\section*{Dopant-controlled polymorph crossover and two-phase window}

Let $f_m$ and $f_t$ be the free energies per cation of a monoclinic phase $m$ and a tetragonal phase $t$ with dopant fraction $x$. For ideal mixing and $f_t-f_m=D-xW$, where $W>D>0$, the two free energies are equal at
\begin{equation}
x_0=\frac{D}{W}, \label{eq:x0}
\end{equation}
while the two phases coexist at the compositions
\begin{equation}
x_m=\frac{1-a}{b-a},\qquad x_t=b\,x_m,\qquad a=e^{-D/k_BT},\qquad b=e^{(W-D)/k_BT}. \label{eq:result}
\end{equation}
The comments below supply the steps in order.

\paragraph{1. On ``ideal mixing''.}
Take $\mathrm{Hf}_{1-x}\mathrm{Si}_x\mathrm{O}_2$ at fixed temperature $T$ and pressure. Each cation, host or dopant, carries two oxygen atoms, so $x$ is the one composition variable. The Gibbs energy per cation of phase $j=m,t$ is taken as
\begin{equation}
f_j(x)=(1-x)h_j+x s_j+k_BT\left[x\ln x+(1-x)\ln(1-x)\right],\qquad 0\le x\le 1, \label{eq:f}
\end{equation}
with $x\ln x$ set to its limit 0 at $x=0$, and likewise for $1-x$. The coefficients $h_j$ and $s_j$ belong to host and dopant. They may depend on $T$ but not on $x$, and they satisfy
\begin{equation}
h_t-h_m=D,\qquad s_t-s_m=-(W-D). \label{eq:coef}
\end{equation}
Thus $D$ is the cost of placing a host cation in $t$ instead of $m$, and $W-D$ is the gain for a dopant cation. The energy of a film with several phases is the sum of the phase contributions; interface and strain energies are set to zero.

\paragraph{2. On the crossover $x_0$.}
At equal $x$ the mixing terms of the two phases are identical and cancel:
\begin{equation}
f_t(x)-f_m(x)=(1-x)D-x(W-D)=D-xW. \label{eq:diff}
\end{equation}
The difference vanishes at $x_0=D/W$, which lies between 0 and 1 because $W>D>0$. It is positive below $x_0$ and negative above. A film held in one phase with uniform composition therefore has its lower free energy in $m$ for $x<x_0$ and in $t$ for $x>x_0$.

This comparison does not let dopant move between phases. Differentiating \eqref{eq:diff} gives $f_t'-f_m'=-W$, so the two curves cross at $x_0$ with different slopes. Equal free energy at one common composition is thus a different condition from equilibrium under exchange of cations.

\paragraph{3. On the chemical potentials.}
Let a phase hold $N_h$ host and $N_d$ dopant cations, with $N=N_h+N_d$ and $x=N_d/N$. Its Gibbs energy is $G=Nf(x)$. From
\begin{equation}
\frac{\partial x}{\partial N_h}=-\frac{x}{N},\qquad \frac{\partial x}{\partial N_d}=\frac{1-x}{N}
\end{equation}
the potentials of the two cations, each counted with its two oxygen atoms, are
\begin{equation}
\mu_h=f-xf',\qquad \mu_d=f+(1-x)f'. \label{eq:mu}
\end{equation}
Equation \eqref{eq:f} has the slope $f_j'=s_j-h_j+k_BT\ln[x/(1-x)]$. Insertion into \eqref{eq:mu} gives
\begin{equation}
\mu_h^{j}(x)=h_j+k_BT\ln(1-x),\qquad \mu_d^{j}(x)=s_j+k_BT\ln x. \label{eq:muideal}
\end{equation}
The tangent to $f_j$ at $x$, read at another composition $y$, is
\begin{equation}
L_j(y;x)=f_j(x)+(y-x)f_j'(x)=(1-y)\mu_h^j(x)+y\,\mu_d^j(x). \label{eq:tan}
\end{equation}
Its values at $y=0$ and $y=1$ are the two potentials. Equality of both potentials in two phases therefore means that one straight line is tangent to both curves.

\paragraph{4. On the two equations and their solution.}
Moving $\delta N$ cations of one kind from $m$ to $t$ changes the total Gibbs energy by $(\mu^t-\mu^m)\,\delta N$ to first order. When both phases contain both cations, $\delta N$ can have either sign, so equilibrium requires equality for each kind separately. With \eqref{eq:coef} and \eqref{eq:muideal} the host condition is
\begin{equation}
D+k_BT\ln(1-x_t)=k_BT\ln(1-x_m)\quad\Longrightarrow\quad 1-x_t=a(1-x_m), \label{eq:host}
\end{equation}
and the dopant condition is
\begin{equation}
-(W-D)+k_BT\ln x_t=k_BT\ln x_m\quad\Longrightarrow\quad x_t=b\,x_m. \label{eq:dop}
\end{equation}
Adding the right-hand equations eliminates $x_t$:
\begin{equation}
1=a(1-x_m)+b\,x_m=a+(b-a)x_m. \label{eq:sum}
\end{equation}
This gives \eqref{eq:result}. The premises imply $0<a<1<b$, hence $x_m>0$ and $x_t>x_m$. Moreover
\begin{equation}
1-x_m=\frac{b-1}{b-a}>0,\qquad 1-x_t=\frac{a(b-1)}{b-a}>0,
\end{equation}
so both compositions are admissible.

\paragraph{5. On why the stationary state is the minimum.}
Equal potentials establish stationarity. To establish the minimum, compare $f_t(y)$ with the tangent to $f_m$ at $x$, where $0<x<1$. Equations \eqref{eq:f}, \eqref{eq:coef} and \eqref{eq:tan}, with $D=-k_BT\ln a$ and $W-D=k_BT\ln b$, give
\begin{equation}
f_t(y)-L_m(y;x)=k_BT\left[y\ln\frac{y}{bx}+(1-y)\ln\frac{1-y}{a(1-x)}\right]. \label{eq:gap}
\end{equation}
For positive $p$ and $q$, Jensen's inequality for the concave logarithm reads
\begin{equation}
y\ln\frac{p}{y}+(1-y)\ln\frac{q}{1-y}\le\ln(p+q), \label{eq:jensen}
\end{equation}
with equality if and only if $y=p/(p+q)$; the end values of $y$ follow as limits. Setting $p=bx$ and $q=a(1-x)$ yields
\begin{equation}
f_t(y)-L_m(y;x)\ge-k_BT\ln Z(x),\qquad Z(x)=a+(b-a)x, \label{eq:Z}
\end{equation}
with equality at $y=bx/Z(x)$. The same argument with $a$ and $b$ replaced by 1 gives $f_m(y)-L_m(y;x)\ge0$, with equality at $y=x$.

The tangent $L_m$ thus lies nowhere above either curve exactly when $Z(x)\le1$, which is $x\le x_m$. Now divide a film of mean composition $x$ into parts with cation fractions $\varphi_i$, compositions $y_i$ and phases $j_i$. For $x\le x_m$,
\begin{equation}
\sum_i\varphi_i f_{j_i}(y_i)\ge\sum_i\varphi_i L_m(y_i;x)=L_m(x;x)=f_m(x). \label{eq:split}
\end{equation}
The equality in the middle holds because $L_m$ is linear in $y$ and $\sum_i\varphi_i y_i=x$. No division lowers the free energy below that of uniform $m$.

Exchanging the phases replaces $a$ by $1/a$ and $b$ by $1/b$. Uniform $t$ is then the minimum when
\begin{equation}
\frac{1-x}{a}+\frac{x}{b}\le1\quad\Longleftrightarrow\quad x\ge\frac{b(1-a)}{b-a}=x_t.
\end{equation}

At $x=x_m$ one has $Z=1$, and the tangent touches $f_t$ at $y=bx_m=x_t$. Call this common tangent $L(y)$. It lies nowhere above either curve, so no film of mean composition $x$ has a free energy below $L(x)$. For $x_m<x<x_t$ a mixture of $m$ at $x_m$ and $t$ at $x_t$ reaches $L(x)$. The conditions for equality show that each phase has one point of contact, so this mixture has the unique equilibrium compositions.

\paragraph{6. On the place of $x_0$ and the phase fractions.}
Since $f_t$ touches $L$ at $x_t$ alone, $f_t(x_m)>L(x_m)=f_m(x_m)$. Equation \eqref{eq:diff} then gives $D-x_mW>0$. In the same way $f_m(x_t)>f_t(x_t)$ gives $D-x_tW<0$. Therefore
\begin{equation}
x_m<x_0<x_t. \label{eq:order}
\end{equation}
Inside the window, conservation of dopant requires $x=(1-\varphi_t)x_m+\varphi_t x_t$, so the fraction of all cations that sit in $t$ is
\begin{equation}
\varphi_t=\frac{x-x_m}{x_t-x_m}. \label{eq:lever}
\end{equation}
Relative to uniform $m$ of the same mean composition, the two-phase state lowers the free energy per cation by
\begin{equation}
g(x)=f_m(x)-L(x)=k_BT\left[x\ln\frac{x}{x_m}+(1-x)\ln\frac{1-x}{1-x_m}\right]. \label{eq:gain}
\end{equation}
This is \eqref{eq:gap} with $f_m$ in place of $f_t$, hence with $a=b=1$, and with the tangent taken at $x_m$.

\paragraph{7. On the width of the window.}
Write $u=D/k_BT$ and $v=(W-D)/k_BT$. From \eqref{eq:result},
\begin{equation}
x_t-x_m=\frac{(b-1)(1-a)}{b-a}=\frac{2\sinh(u/2)\sinh(v/2)}{\sinh[(u+v)/2]}=\frac{2}{\coth(u/2)+\coth(v/2)}. \label{eq:width}
\end{equation}
The second form follows by taking $e^{v/2}$, $e^{-u/2}$ and $e^{(v-u)/2}$ out of the three factors; these exponentials cancel. The third follows from the addition theorem for $\sinh$. Because $\coth$ falls for positive arguments, the width grows with $u$ and with $v$. Knowing $x_0=u/(u+v)$ fixes the ratio of $u$ to $v$ but not the width.

The edges can be followed separately through
\begin{equation}
\frac{1-x_m}{x_m}=\frac{e^{v}-1}{1-e^{-u}},\qquad \frac{x_t}{1-x_t}=\frac{e^{u}-1}{1-e^{-v}}. \label{eq:odds}
\end{equation}
Hold $D$ and $W$ fixed and let $\beta=1/k_BT$. The logarithm of the first ratio has the derivative
\begin{equation}
\frac{1}{\beta}\left[\frac{v}{1-e^{-v}}-\frac{u}{e^{u}-1}\right]>0,
\end{equation}
since $1-e^{-v}<v$ makes the first term exceed 1, and $e^u-1>u$ makes the second smaller than 1. The second ratio has the same form with $u$ and $v$ exchanged. Cooling at fixed $D$ and $W$ therefore lowers $x_m$ and raises $x_t$, while $x_0$ stays in place.

For $T\to\infty$ at fixed $D$ and $W$, the expansions $1-a=u(1-u/2+\dots)$ and $b-a=(u+v)[1+(v-u)/2+\dots]$ give
\begin{equation}
x_m=x_0-\frac{W}{2k_BT}x_0(1-x_0)+\dots,\qquad x_t=x_0+\frac{W}{2k_BT}x_0(1-x_0)+\dots, \label{eq:highT}
\end{equation}
where $v=(1-x_0)W/k_BT$ was used. The window closes on $x_0$, symmetrically to first order in $1/T$. For $T\to0$ at fixed $D$ and $W$, $a\to0$ and $b\to\infty$, so $x_m\to0$ and $x_t\to1$.

\paragraph{8. On why the difference $f_t-f_m$ does not suffice.}
Add the same term $\Omega x(1-x)$ to both free energies. Equation \eqref{eq:diff} and $x_0$ are unchanged. By \eqref{eq:mu}, however, each dopant potential gains $\Omega(1-x)^2$, and the dopant condition becomes
\begin{equation}
k_BT\ln\frac{x_t}{x_m}=W-D+\Omega\left[(1-x_m)^2-(1-x_t)^2\right].
\end{equation}
For $\Omega\ne0$ and $x_t\ne x_m$ the bracket does not vanish, so $x_t/x_m$ differs from $b$. The crossover needs the difference of the free energies; the window also needs the shape of each. In \eqref{eq:f} that shape is fixed by ideal mixing.

\paragraph{9. Illustration: a model Si-doped HfO$_2$ film at 1000 K.}
Assume $D=40$ meV and $W=0.5$ eV per cation at this temperature. These are parameters of the model, and the results below belong to the model. The thermal energy is $k_BT=86.2$ meV, so
\begin{equation}
a=0.629,\qquad b=208.
\end{equation}
Equations \eqref{eq:x0} and \eqref{eq:result} give, as percentages of the cations,
\begin{equation}
x_m=0.179\,\%,\qquad x_0=8\,\%,\qquad x_t=37.2\,\%.
\end{equation}

Now let the mean silicon fraction of the film be $x=0.05$. It lies below $x_0$, and uniform $t$ is higher than uniform $m$ by $D-xW=15$ meV per cation. It also lies above $x_m$, so uniform $m$ is not the equilibrium state once cations can be exchanged. Equation \eqref{eq:lever} places 13.0 \% of the cations in the tetragonal phase. By \eqref{eq:gain}, this separation lowers the free energy by 10.3 meV per cation relative to uniform $m$. At this one mean composition the model thus gives a monoclinic film if the composition is held uniform, and a two-phase film if the cations reach exchange equilibrium.

The curves of the two uniform phases cross at $x_0$, where both lie 19.7 meV per cation above the common tangent $L$. Plotted are $f_m-L$ and $f_t-L$ against the dopant fraction, on a logarithmic axis, for $T=1000$ K, $D=40$ meV and $W=0.5$ eV. The first curve touches zero at $x_m$ and the second at $x_t$; between these compositions both are positive, and the two-phase mixture, which reaches $L$, is lower than either uniform phase.

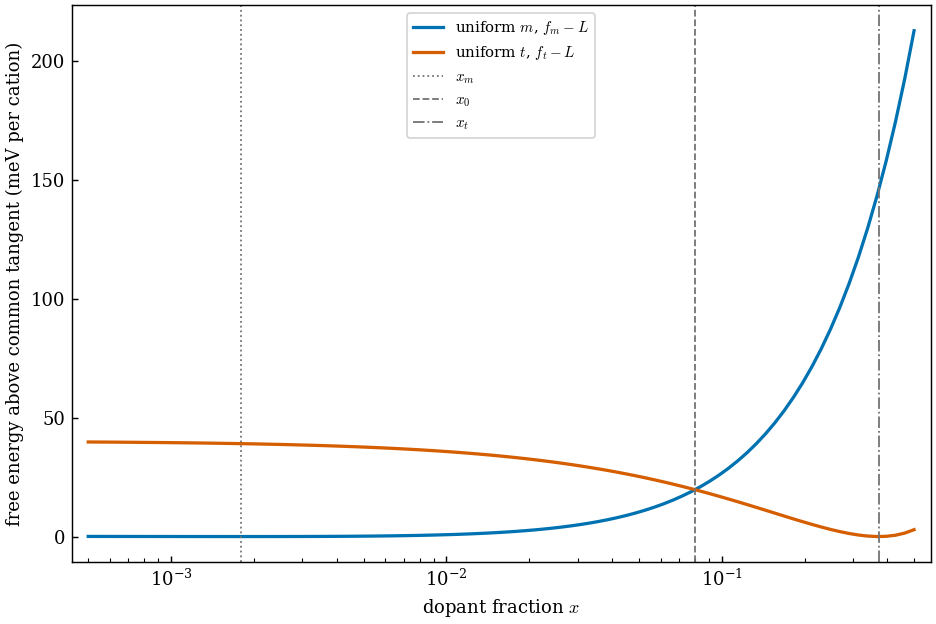

